# Parametric pumping of a graphene drum: where does the threshold $h=2\Gamma/\Omega$ come from?

## Question

> I model a graphene drum resonator as a clamped circular membrane and modulate its tension at a frequency $\omega_p$ close to twice the frequency $\Omega$ of the fundamental flexural mode. For the mode amplitude $Q$ I use
>
> $$\ddot Q+\Gamma\dot Q+\Omega^2\left[1+h\cos(\omega_p t)\right]Q=0,\qquad \omega_p=2\Omega+\delta .$$
>
> I want to show that the vibration grows at the rate
>
> $$\frac12\sqrt{\left(\frac{h\Omega}{2}\right)^2-\delta^2}-\frac{\Gamma}{2},$$
>
> so that the threshold on resonance is $h=2\Gamma/\Omega$. Can this be derived by two different methods, so that one checks the other? And what does each of them assume?
>
> My model drum has these assumed parameters: radius 800 nm, static tension 0.05 N/m, mass per area 10⁻⁶ kg/m², and $\Gamma/\Omega=$ 0.002. I would like to pump it with $h=$ 0.01.

## Answer

The formula is the leading-order result for a weak pump, weak damping and small detuning. Below, the first route works with frequencies and the second with the motion over a single pump period.

### Conventions and the equation of the drum

The growth rate is the real part of the exponent of the *amplitude*. The vibrational energy changes at twice that rate. Without a pump the amplitude decays as $e^{-\Gamma t/2}$. The detuning $\delta$ is measured at the pump, so half the pump frequency is

$$\nu=\frac{\omega_p}{2}=\Omega+\frac{\delta}{2}.$$

I take $h>0$ and let $h$, $|\delta|/\Omega$ and $\Gamma/\Omega$ be of order $\varepsilon\ll1$.

Let the membrane have mass per area $\sigma$, radius $R$, deflection $w(r,t)$ and a uniform tension $T_0[1+h\cos(\omega_pt)]$. With a damping force proportional to velocity,

$$\sigma\left(\ddot w+\Gamma\dot w\right)=T_0\left[1+h\cos(\omega_pt)\right]\nabla^2w .$$

Insert $w=Q(t)\,J_0(j_{01}r/R)$, where $j_{01}=$ 2.405 is the first zero of the Bessel function $J_0$. The deflection then vanishes at the clamped edge, and $\nabla^2w=-(j_{01}/R)^2w$. The equation in the question follows, with

$$\Omega=\frac{j_{01}}{R}\sqrt{\frac{T_0}{\sigma}} .$$

Thus $h$ is the relative modulation of the tension.

### Route 1: balance of harmonics

The coefficients of the equation have period $2\pi/\omega_p$. By Floquet's theorem we can look for solutions of the form

$$Q(t)=e^{\lambda t}\sum_{n=-\infty}^{\infty}c_n\,e^{i(2n+1)\nu t}.$$

The frequencies in the sum are odd multiples of $\nu$. Those with $n=0$ and $n=-1$ are $+\nu$ and $-\nu$, which lie close to the free frequencies $\pm\Omega$.

The pump term $h\cos(2\nu t)$ shifts $n$ by one in either direction. Collecting equal exponentials gives

$$D_nc_n+\beta\,(c_{n-1}+c_{n+1})=0,\qquad \beta=\frac{h\Omega^2}{2},$$

$$D_n=\left[\lambda+i(2n+1)\nu\right]^2+\Gamma\left[\lambda+i(2n+1)\nu\right]+\Omega^2 .$$

**Which harmonics matter.** When $\varepsilon=0$, both exponents $\lambda$ vanish in this representation, because the free motion consists of $e^{\pm i\Omega t}$ and $\nu=\Omega$. For small $\varepsilon$ both are therefore small. The coefficients $D_0$ and $D_{-1}$ are then small too. For every other $n$,

$$D_n\approx\Omega^2\left[1-(2n+1)^2\right],$$

which has magnitude at least $8\Omega^2$ at leading order. So $c_1$ is smaller than $c_0$ by a factor of order $h$. Its feedback into the equation for $c_0$ is of order $\beta^2/\Omega^2\sim\varepsilon^2\Omega^2$, while the coupling $\beta$ that we keep is of order $\varepsilon\Omega^2$. The same holds for $c_{-2}$ and $c_{-1}$.

At leading order, two equations remain:

$$D_0c_0+\beta c_{-1}=0,\qquad \beta c_0+D_{-1}c_{-1}=0 .$$

**Expanding the two coefficients.** Write out $D_0$:

$$D_0=\lambda^2+2i\nu\lambda-\nu^2+\Gamma\lambda+i\Gamma\nu+\Omega^2 .$$

Here $\Omega^2-\nu^2=-\Omega\delta-\delta^2/4$. Keeping terms of first order in $\lambda$, $\Gamma$ and $\delta$, we find

$$D_0\approx2i\Omega\left(\lambda+\frac{\Gamma}{2}+\frac{i\delta}{2}\right),\qquad
D_{-1}\approx-2i\Omega\left(\lambda+\frac{\Gamma}{2}-\frac{i\delta}{2}\right).$$

**Solving for the exponent.** A nonzero solution requires $D_0D_{-1}=\beta^2$, or

$$4\Omega^2\left[\left(\lambda+\frac{\Gamma}{2}\right)^2+\frac{\delta^2}{4}\right]=\frac{h^2\Omega^4}{4}.$$

Hence

$$\lambda=-\frac{\Gamma}{2}\pm\frac12\sqrt{\left(\frac{h\Omega}{2}\right)^2-\delta^2}.$$

The upper sign gives the rate in the question. If $|\delta|>h\Omega/2$, the root is imaginary and both solutions decay at the rate $\Gamma/2$ at this order.

The threshold is where the upper exponent passes through zero:

$$h_{\rm th}=\frac{2}{\Omega}\sqrt{\Gamma^2+\delta^2},\qquad h_{\rm th}\big|_{\delta=0}=\frac{2\Gamma}{\Omega}.$$

### Route 2: the map over one pump period

This route starts again from the equation of motion. It follows an arbitrary initial state through one pump period and asks how much the state has grown.

**Removing the damping.** Set $Q=e^{-\Gamma t/2}x$. The first derivative cancels, leaving

$$\ddot x+\left[\Omega^2-\frac{\Gamma^2}{4}+h\Omega^2\cos(2\nu t)\right]x=0 .$$

Compare this with an oscillator of frequency $\nu$:

$$\ddot x+\nu^2x=-f(t)\,x,\qquad f(t)=a+b\cos(2\nu t),$$

$$a=\Omega^2-\frac{\Gamma^2}{4}-\nu^2,\qquad b=h\Omega^2 .$$

Both $a$ and $b$ are of order $\varepsilon\Omega^2$.

**Varying the constants.** Write

$$x=u\cos\nu t+v\sin\nu t,\qquad \dot x=\nu(-u\sin\nu t+v\cos\nu t).$$

These two lines define $u(t)$ and $v(t)$. They are consistent if $\dot u\cos\nu t+\dot v\sin\nu t=0$, and the equation of motion supplies the second condition. Solving both gives

$$\frac{d}{dt}\begin{pmatrix}u\\v\end{pmatrix}=G(t)\begin{pmatrix}u\\v\end{pmatrix},\qquad
G=\frac{f}{\nu}\begin{pmatrix}\sin\nu t\cos\nu t&\sin^2\nu t\\-\cos^2\nu t&-\sin\nu t\cos\nu t\end{pmatrix}.$$

Let $N$ be the matrix that takes $(u,v)$ from $t=0$ to $t=\tau$, where $\tau=2\pi/\omega_p=\pi/\nu$ is one pump period. At that time $\cos\nu\tau=-1$ and $\sin\nu\tau=0$. The physical state $(x,\dot x/\nu)$ is therefore multiplied by $-N$.

**Using the determinant.** The trace of $G$ vanishes, so Liouville's formula gives $\det N=1$. The eigenvalues of $N$ can then be written $e^{s\tau}$ and $e^{-s\tau}$, and

$$\operatorname{tr}N=2\cosh(s\tau).$$

Put $N=1+K$. For a $2\times2$ matrix, $\det(1+K)=1+\operatorname{tr}K+\det K$. Since this determinant is 1,

$$2\cosh(s\tau)-2=\operatorname{tr}K=-\det K .$$

This identity is useful because $K$ is needed to first order only, although the growth appears in the trace at second order. To first order,

$$K\approx A=\int_0^\tau G\,dt .$$

**Doing the integrals.** Over this interval,

$$\int_0^\tau f\sin\nu t\cos\nu t\,dt=0,$$

$$\int_0^\tau f\sin^2\nu t\,dt=\tau\left(\frac a2-\frac b4\right),\qquad
\int_0^\tau f\cos^2\nu t\,dt=\tau\left(\frac a2+\frac b4\right).$$

Therefore

$$A=\frac{\tau}{\nu}\begin{pmatrix}0&\frac a2-\frac b4\\-\frac a2-\frac b4&0\end{pmatrix},\qquad
\det A=\frac{\tau^2}{\nu^2}\left(\frac{a^2}{4}-\frac{b^2}{16}\right).$$

The right-hand side of the trace identity is of order $\varepsilon^2$, so $s\tau$ is of order $\varepsilon$ and $2\cosh(s\tau)-2\approx s^2\tau^2$. This gives

$$s^2\approx\frac{1}{\nu^2}\left(\frac{b^2}{16}-\frac{a^2}{4}\right)\approx\frac14\left[\left(\frac{h\Omega}{2}\right)^2-\delta^2\right],$$

where the last step uses $a\approx-\Omega\delta$ and $\nu\approx\Omega$.

**Restoring the damping.** During one pump period, $Q$ acquires the additional factor $e^{-\Gamma\tau/2}$. Its growing solution has the rate $s-\Gamma/2$, which is the result of Route 1. Setting $s=\Gamma/2$ again gives $h=2\Gamma/\Omega$ on resonance.

**Which phase is amplified.** For $\delta=0$, at leading order,

$$A=-\frac{h\Omega\tau}{4}\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The vector $(1,-1)$ has eigenvalue $+h\Omega\tau/4$, and $(1,1)$ has eigenvalue $-h\Omega\tau/4$. These vectors describe motions proportional to $\cos(\nu t+\pi/4)$ and $\cos(\nu t-\pi/4)$. Their rates are

$$-\frac{\Gamma}{2}+\frac{h\Omega}{4}\qquad\text{and}\qquad-\frac{\Gamma}{2}-\frac{h\Omega}{4}.$$

Below threshold the pump slows the decay of the first motion. At threshold it cancels that decay, and above threshold the first motion grows. The second motion decays faster with the pump than without it.

### Numbers for your model drum

The assumed tension, radius and mass per area give $\Omega=$ 6.72 × 10⁸ s⁻¹, or an ordinary frequency $\Omega/2\pi$ of 1.07 × 10⁸ s⁻¹. The damping is $\Gamma=$ 1.34 × 10⁶ s⁻¹.

- **Threshold on resonance:** $h_{\rm th}=$ 0.00400, which is a tension amplitude of 2.00 × 10⁻⁴ N/m.
- **Growth rate on resonance at your pump strength:** 1.01 × 10⁶ s⁻¹. The amplitude grows by a factor $e$ in 992 ns.
- **Detuning window for growth:** $|\delta|<\sqrt{(h\Omega/2)^2-\Gamma^2}$, which gives $|\delta|/\Omega<$ 0.00458.

Your chosen pump is thus above the resonant threshold.

The range of detunings with growth narrows as the pump weakens, and at $h=$ 0.004 it has shrunk to the single point $\delta=0$, where the curve just touches zero. The figure shows the leading-order growth rate, the real part of the upper exponent, against detuning for three pump strengths at fixed $\Gamma/\Omega=$ 0.002. Far enough from resonance, every curve settles at the unpumped value $-\Gamma/2$.

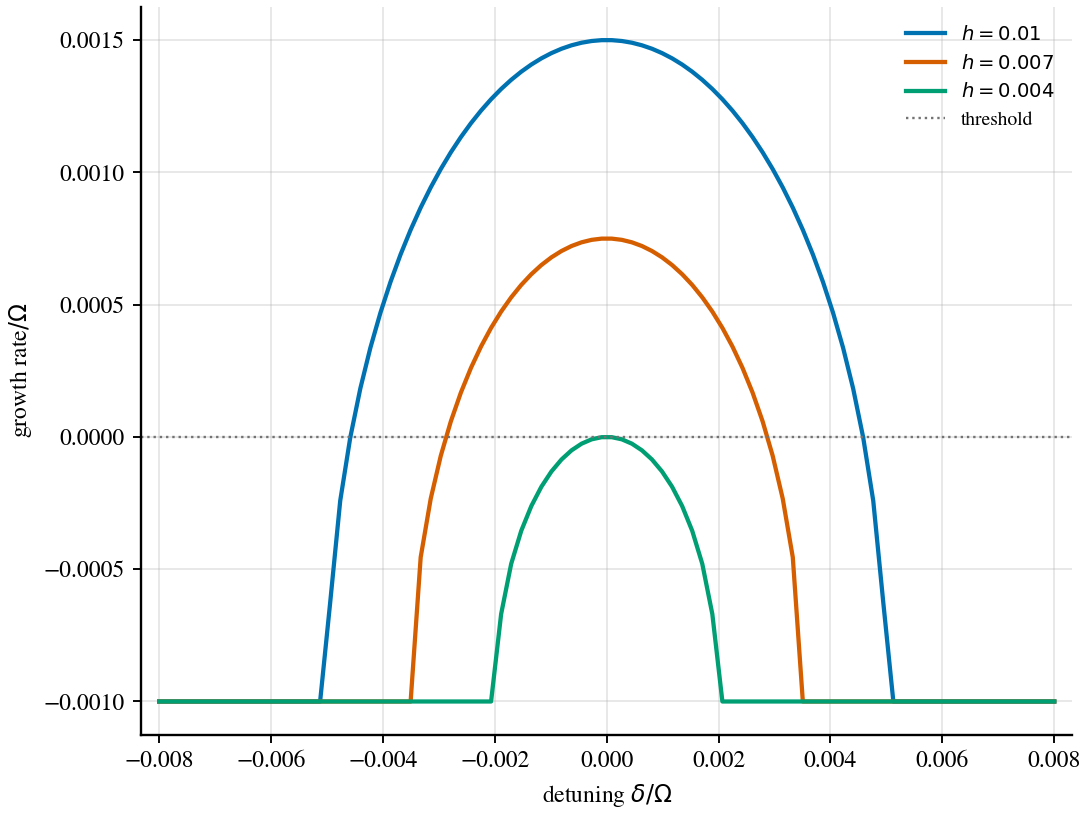

As a numerical check, I keep four harmonics instead of two, namely $n=-2,-1,0,1$, and do not expand the $D_n$. Eliminating $c_1$ from its own equation replaces $D_0$ by

$$E=D_0-\frac{\beta^2}{D_1}.$$

For real $\lambda$ the coefficients with $n=-1$ and $n=-2$ are the complex conjugates of those with $n=0$ and $n=1$. The condition for a solution is therefore $|E|^2=\beta^2$. Its numerical roots at your pump strength are compared with the formula here:

| $\delta/\Omega$ | growth rate$/\Omega$, formula | growth rate$/\Omega$, four harmonics |
|---|---|---|
| 0 | 0.001500 | 0.001500 |
| 0.003 | 0.001000 | 9.984 × 10⁻⁴ |

At the second detuning the threshold formula gives $h_{\rm th}=$ 0.007211, and the four-harmonic condition at $\lambda=0$ gives 0.007215. In all three comparisons the two values agree to within 1 %.

### What each route assumes

**Both routes** assume:

- a linear equation for one mode, so the amplitude is small enough that it does not change the tension;
- constant $\Omega$, $\Gamma$ and $h$, with damping proportional to velocity;
- small $h$, $\Gamma/\Omega$ and $|\delta|/\Omega$, with a pump close to $2\Omega$.

They give the initial growth or decay. A steady amplitude above threshold does not follow from them, since a linear equation leaves the overall scale of $Q$ free.

**Route 1** also assumes:

- the Floquet form of the solution;
- that the two near-resonant harmonics suffice at leading order, which follows here from the size of the other $D_n$.

It treats damping and pumping together and does not require the damping to be factored out.

**Route 2** also assumes:

- that the damping can be removed by the factor $e^{-\Gamma t/2}$, which uses a constant $\Gamma$;
- that $u$ and $v$ change little during one pump period, so that $K$ can be replaced by its first-order value $A$.

It needs no series of harmonics for the solution. The step from first-order motion to second-order trace rests on $\det N=1$.